\section*{Toughness of a striped wafer bond from its crack front}

\paragraph{Problem.}
A bond between two silicon wafers carries lithographic contamination stripes of period $\lambda=100\,\mu\mathrm{m}$. A crack advances along the stripes under a far energy release rate $G_0=1.20\,\mathrm{J/m^2}$, with standard error $\sigma_G=0.03\,\mathrm{J/m^2}$. Its front position $a_j$ is read at $z_j=j\lambda/N$, $N=8$:
\begin{equation*}
\begin{array}{c|cccccccc}
j&0&1&2&3&4&5&6&7\\ \hline
a_j/\mu\mathrm{m}&4.4&2.8&2.7&4.0&5.7&7.0&7.4&6.1
\end{array}
\end{equation*}
The data are made for this exercise. Each $a_j$ has standard error $\sigma=0.1\,\mu\mathrm{m}$. All errors are independent; $\lambda$ and $z_j$ are taken as error-free. Find the mean toughness, its contrast and the position of its maximum, with errors.

\paragraph{Model.}
Treat the wafers as identical, isotropic, linear elastic half-spaces. The crack occupies $x<a(z)$ in the bond plane and grows towards $+x$ in mode I. A straight front has energy release rate $G_0$, independent of $z$ and of its position. Assume the toughness
\begin{equation}
\Gamma(z)=\Gamma_0\,[1+c\cos q(z-z_0)],\qquad q=2\pi/\lambda,\quad 0<c\ll1 .
\end{equation}
Every point of the front advances quasi-statically, so $G(z)=\Gamma(z)$.

\paragraph{Front shape.}
Write $a=b+u(z)$, with $u$ periodic, of zero mean, and $|u'|\ll1$. Rice's first-order formula for the stress intensity factor $K$, with $G\propto K^2$, gives
\begin{equation}
\frac{G(z)}{G_0}=1+\frac1\pi\,\mathrm{PV}\!\int_{-\infty}^{\infty}\frac{u(z+s)-u(z)}{s^2}\,ds .
\end{equation}
For a harmonic of wavenumber $k>0$, pair $s$ with $-s$: $u(z+s)+u(z-s)-2u(z)=-2(1-\cos ks)\,u(z)$. Hence
\begin{equation}
\frac{G}{G_0}-1=-\frac{2u}{\pi}\int_0^\infty\frac{1-\cos ks}{s^2}\,ds=-ku .
\end{equation}
Match $G=\Gamma$ harmonic by harmonic. To first order in $c$,
\begin{equation}\label{eq:front}
G_0=\Gamma_0,\qquad u(z)=-\frac cq\cos q(z-z_0).
\end{equation}
The mean driving force equals the mean toughness, and the front lags where the bond is tougher. Its largest slope is $c$.

\paragraph{Inversion.}
Fit $a=b+A\cos qz+B\sin qz$. On the grid the three basis functions are orthogonal, with squared norms $N$, $N/2$, $N/2$. Least squares gives
\begin{equation}
b=\frac1N\sum_j a_j,\quad A=\frac2N\sum_j a_j\cos qz_j,\quad B=\frac2N\sum_j a_j\sin qz_j .
\end{equation}
With $R=\sqrt{A^2+B^2}$, comparison with \eqref{eq:front} yields
\begin{equation}
c=qR,\qquad \cos qz_0=-A/R,\qquad \sin qz_0=-B/R .
\end{equation}
The extreme toughnesses are $\Gamma_\pm=G_0(1\pm c)$. Their ratio $\rho=\Gamma_-/\Gamma_+=(1-c)/(1+c)$ requires neither the load nor elastic constants.

\paragraph{Errors.}
By orthogonality $A$ and $B$ are uncorrelated, each with variance $\sigma_A^2=(2/N)^2(N/2)\sigma^2=2\sigma^2/N$. For $\sigma_A\ll R$, linearise:
\begin{equation}
\delta R=\frac{A\,\delta A+B\,\delta B}{R},\qquad q\,\delta z_0=\frac{A\,\delta B-B\,\delta A}{R^2}.
\end{equation}
Likewise $\delta\Gamma_\pm=(1\pm c)\,\delta G_0\pm G_0\,\delta c$ and $\delta\rho=-2\,\delta c/(1+c)^2$. Adding independent contributions in quadrature,
\begin{equation}
\sigma_c=q\sigma_A,\qquad \sigma_{z_0}=\frac{\sigma_A}{c},\qquad \sigma_\rho=\frac{2\sigma_c}{(1+c)^2},
\end{equation}
\begin{equation}\label{eq:err}
\sigma_\pm^2=(1\pm c)^2\sigma_G^2+G_0^2\sigma_c^2 .
\end{equation}

\paragraph{Result.}
The fit gives $b=5.01\,\mu\mathrm{m}$, $A=-0.70\,\mu\mathrm{m}$, $B=-2.29\,\mu\mathrm{m}$, so $R=2.39\,\mu\mathrm{m}$, with $\sigma_A=0.05\,\mu\mathrm{m}$. The squared residuals, summed and divided by $\sigma^2$, give $\chi^2=5.7$ for $N-3=5$ degrees of freedom. The model's parameters are
\begin{equation}
\begin{aligned}
\Gamma_0&=(1.20\pm0.03)\,\mathrm{J/m^2},\\
c&=0.150\pm0.003,\\
z_0&=(20.3\pm0.3)\,\mu\mathrm{m}\pmod\lambda .
\end{aligned}
\end{equation}
Thus $\Gamma_+=(1.380\pm0.035)\,\mathrm{J/m^2}$ and $\Gamma_-=(1.020\pm0.026)\,\mathrm{J/m^2}$. The load term dominates both errors in \eqref{eq:err}. It cancels in the ratio, $\rho=0.739\pm0.005$, whose relative error is smaller than that of either extreme.

The front lags farthest behind its mean position $b$, by $R=2.39\,\mu\mathrm{m}$, at $z_0=20.3\,\mu\mathrm{m}$, where the bond is toughest, and leads by as much half a period away, where it is weakest. The figure shows the readings $a_j$ and the fit $a=b+A\cos qz+B\sin qz$ over one period, with $\lambda=100\,\mu\mathrm{m}$ held fixed. This single harmonic follows the readings to within about their standard error, $\sigma=0.1\,\mu\mathrm{m}$.

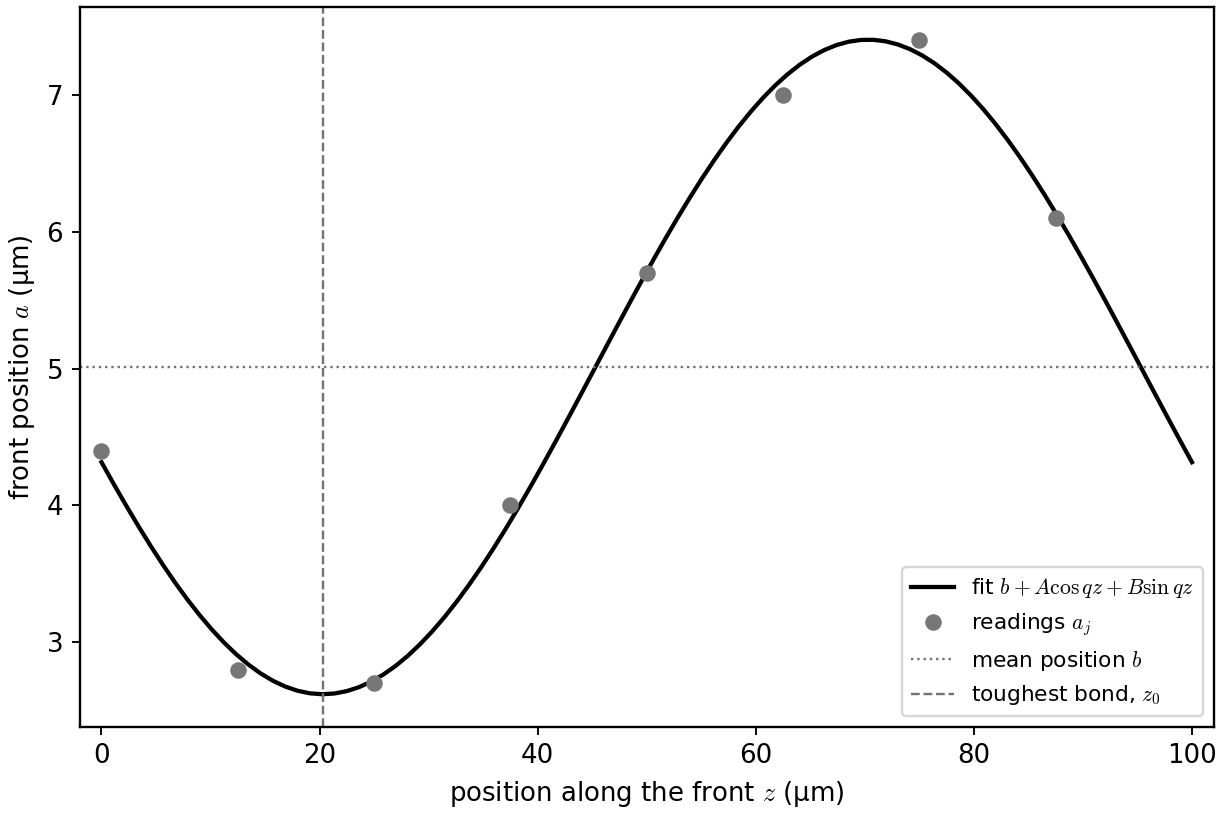

